SILICON CONSUMED BY A GROWING OXIDE

Setting. A planar gate oxide on bulk (100) silicon is 10 nm thick in total. Thermal oxidation grew the first 4 nm, and deposition of SiO₂ added the remaining 6 nm. The model uses assumed densities: N_Si = 5.0 × 10²² cm⁻³ for silicon atoms in the substrate and N_ox = 2.2 × 10²² cm⁻³ for SiO₂ formula units in the grown oxide. Depth is measured from the original silicon surface.

WRONG ATTEMPT

Lecturer: The attempt on the board gives a wrong consumed depth. Read it out, and we will find the line that fails.

Student:
(1) Each SiO₂ formula unit contains one silicon atom.
(2) Take the density N_ox throughout the oxide, of total thickness X. Silicon conservation per unit area then gives N_Si s = N_ox X.
(3) Hence s = (N_ox/N_Si) X = 0.44 × 10 nm = 4.40 nm.
(4) The outer surface stands X − s = 5.60 nm above the original silicon surface.

THE SYMPTOM

Student: I don't see what can be wrong. The finished film is SiO₂ from top to bottom, and I counted its silicon.

Lecturer: Skip the oxidation and keep the deposition. The deposition takes no silicon from the substrate. What does your formula give?

Student: The total is then X = 6 nm, so s = 2.64 nm.

Lecturer: So your formula consumes substrate silicon in a process that takes none. The correct depth in that case is zero.

THE FAULTY LINE

Student: Then the ratio N_ox/N_Si must be wrong.

Lecturer: The ratio stands. Line (2) fails. Its left side counts silicon taken from the substrate, while its right side counts all the silicon in the film. The deposited part brought its own silicon from the gas, and that supply is missing on the left.

THE MENDED DERIVATION

Student: Suppose the deposited layer has a different density. Doesn't that spoil the balance?

Lecturer: Let us give it its own formula-unit density N_d and see. Call the grown thickness x_g and the deposited thickness x_d, so X = x_g + x_d. The premises are planar layers of fixed area and uniform density, no loss of silicon as vapour, and deposition that takes no silicon from the substrate. Per unit area,

silicon supplied = N_Si s + N_d x_d
silicon in the film = N_ox x_g + N_d x_d

Equate the two. The deposited term cancels whatever the value of N_d:

s = (N_ox/N_Si) x_g

Student: And the outer surface?

Lecturer: The film extends from depth s up to the outer surface, so the height of that surface above the original silicon surface is

u = X − s = (1 − N_ox/N_Si) x_g + x_d

With x_d = 0, the model gives s = 0.44 x_g and u = 0.56 x_g. A deposited layer adds its full thickness to u and nothing to s.

Student: But the linear-parabolic law contains the total oxide thickness. If I deposit first and oxidise afterwards, the total should count.

Lecturer: It counts for the rate. Assume steady oxidant diffusion, a first-order interface reaction, the same oxidant transport in both layers, and a deposited layer that keeps its thickness and density. With positive constants A and B, the law is

dX/dt = B/(A + 2X), with X(0) = x_d

and its solution is

X(t) = ½{√[(A + 2x_d)² + 4Bt] − A}

During oxidation, all new thickness is grown oxide, so ds/dt = (N_ox/N_Si) dX/dt. Integrate from zero to t:

s(t) = (N_ox/N_Si)[X(t) − x_d] = (N_ox/N_Si) x_g

The total thickness sets how fast the oxide grows. The increase in thickness sets how much silicon is consumed.

Student: So the starting value x_d is subtracted because that oxide was there before the integration began.

Lecturer: Yes. For this deposit-first order, your formula s = (N_ox/N_Si) X would amount to starting the integral over thickness at zero instead of at x_d.

THE SIZE OF THE ERROR

Student: Then for our film, with 4 nm grown, s = 0.44 × 4 nm = 1.76 nm.

Lecturer: And the outer surface stands at u = 10 nm − 1.76 nm = 8.24 nm. Now subtract the correct depth from yours.

Student: The excess is

(N_ox/N_Si)(X − x_g) = (N_ox/N_Si) x_d = 2.64 nm

My depth is too large by the factor X/x_g = 2.5.

Lecturer: Your surface height is too small by the same 2.64 nm, because s and u add up to the fixed total X. These values belong to the model with the assumed densities. The factor X/x_g does not depend on them, since N_ox/N_Si cancels between the two depths.

The grown thickness x_g runs along the horizontal axis of the plot, which shows both depths for a total held at X = 10 nm and the same assumed densities. Your depth stays constant, while the correct one rises in proportion to x_g from zero for a purely deposited film. The gap between them is the excess, and it closes only when the whole film is grown oxide.

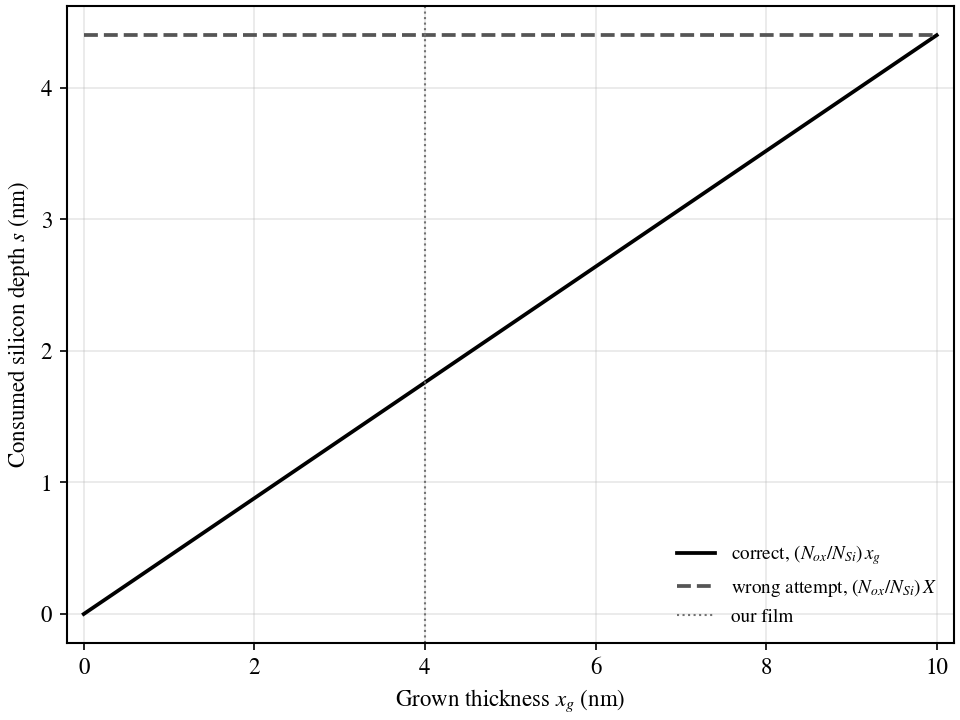

